## Appendix: Response of a superlattice line to antiphase-boundary density

**Question.** A single-variant ordered GaInP film on strongly miscut GaAs is examined by electron diffraction. The probability $p$ of an antiphase boundary per cation plane is halved, doubled or raised tenfold, with all else fixed. How do the width, peak height and integrated intensity of the superlattice line respond?

**Model.** Cation planes of spacing $d$ are stacked along the ordering direction. Plane $n$ has the mean Ga fraction

$$x_n=\tfrac12\left[1+\eta(-1)^n s_n\right],\qquad s_n=\pm1,$$

with constant degree of order $\eta$. Between neighbouring planes $s_n$ changes sign with independent probability $p$, where $0<p<\tfrac12$, and both signs are equally likely at the start. Scattering is kinematic, the atoms lie on ideal planes, and the stack is long. The wavevector $q$ along the stack includes the factor $2\pi$, and $f=qd-\pi$ is the phase offset per plane from the superlattice position. Intensity is stated per plane, in units of the squared ordering amplitude of one plane, which is taken as constant over a period of $f$.

The assumed starting values are $p_0=$ 0.02 and $d=$ 0.33 nm.

**Reasoning.** Each step multiplies the sign correlation by $(1-p)-p$, so

$$\langle s_n s_{n+m}\rangle=r^{|m|},\qquad r=1-2p.$$

- **Width: rises with $p$.** For small $p$, $r^{|m|}\approx e^{-2p|m|}$. Replacing the sum over $m$ by an integral gives the Lorentzian $4p/(4p^2+f^2)$, whose full width at half maximum is $4p$. The predicted width factors are therefore $\tfrac12$, 2 and 10.
- **Peak height: falls with $p$.** At $f=0$ the correlations add with positive sign, and each one with $m\neq0$ shrinks as $p$ grows.
- **Integrated intensity: unchanged.** Over a full period of $f$ the terms with $m\neq0$ integrate to zero. The term $m=0$ remains, and $s_n^2=1$ for every $p$.

**Calculation.** Summing the two geometric series gives

$$S(f)=\sum_{m=-\infty}^{\infty}r^{|m|}e^{imf}=\frac{1-r^2}{1-2r\cos f+r^2},\qquad \int_{-\pi}^{\pi}S\,df=2\pi.$$

The peak height is

$$S(0)=\frac{1+r}{1-r}=\frac1p-1.$$

The denominator equals $(1-r)^2+4r\sin^2(f/2)$. It reaches twice its minimum when $4r\sin^2(f/2)=(1-r)^2$, so the full width at half maximum is

$$W=4\arcsin\frac{p}{\sqrt{1-2p}},\qquad \Delta q=\frac Wd.$$

This half-maximum point exists for $p\le\sqrt2-1$, which all four cases satisfy. As $p\to0$, $W/p\to4$.

| Change | $p$ | $W$ (rad) | $W/W_0$ | $\Delta q$ (rad/nm) | $S(0)$ |
|---|---|---|---|---|---|
| halved | 0.010 | 0.0404 | 0.495 | 0.122 | 99 |
| none | 0.02 | 0.0817 | 1 | 0.247 | 49 |
| doubled | 0.040 | 0.167 | 2.04 | 0.506 | 24 |
| tenfold | 0.20 | 1.04 | 12.8 | 3.17 | 4 |

**Answer.** More boundaries broaden and lower the line, fewer sharpen and raise it, and its area stays $2\pi$. The tenfold change broadens the line by a factor of 12.8, more than the linear estimate of 10. The excess follows from the formula: with $y=p/\sqrt{1-2p}$, both $y/p$ and $\arcsin(y)/y$ increase with $p$, and so does their product $W/(4p)$.

The intensity per plane $S(f)$ is plotted on logarithmic axes for the four values of $p$, on the positive side of the symmetric line, with the ordering amplitude of one plane held fixed. From $p=$ 0.010 to $p=$ 0.20 the plateau near the line centre falls and the marked half-maximum point moves outwards. Far from the centre the order of the curves is reversed, so intensity lost from the peak reappears in the tails.

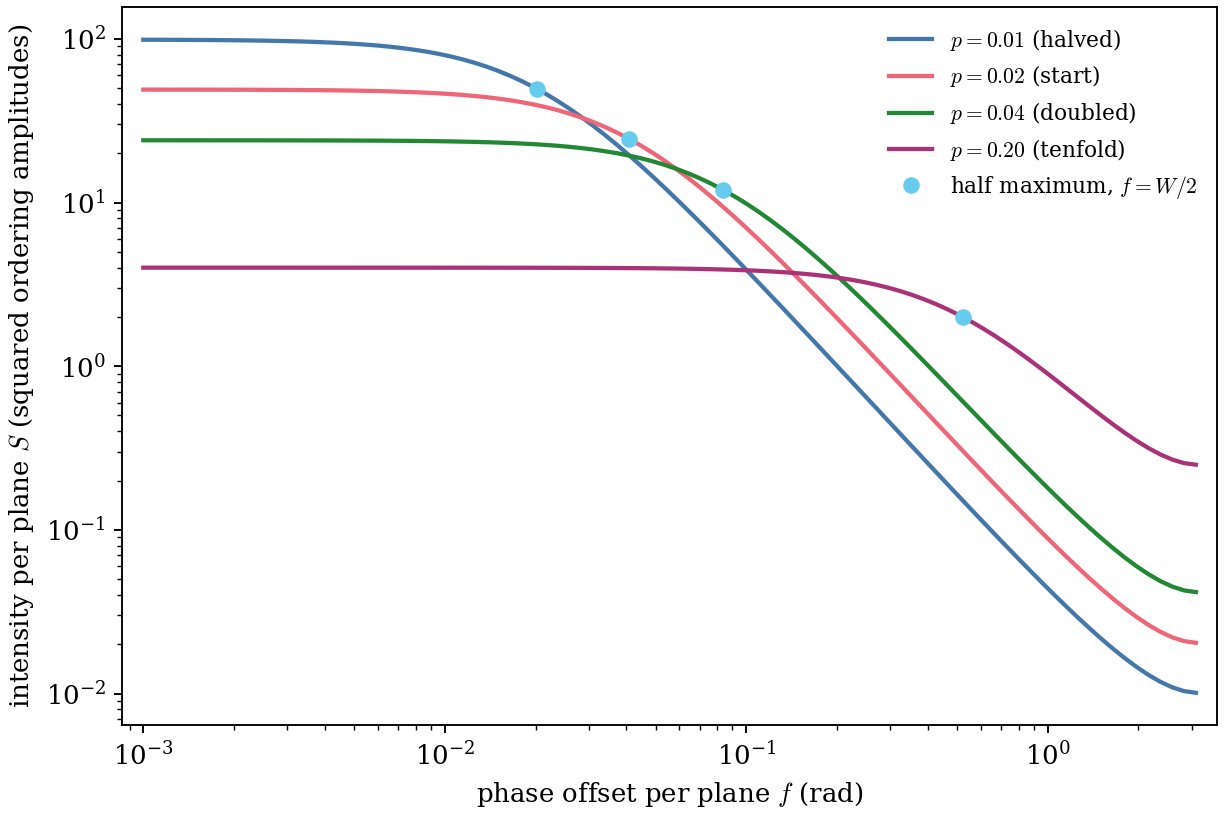

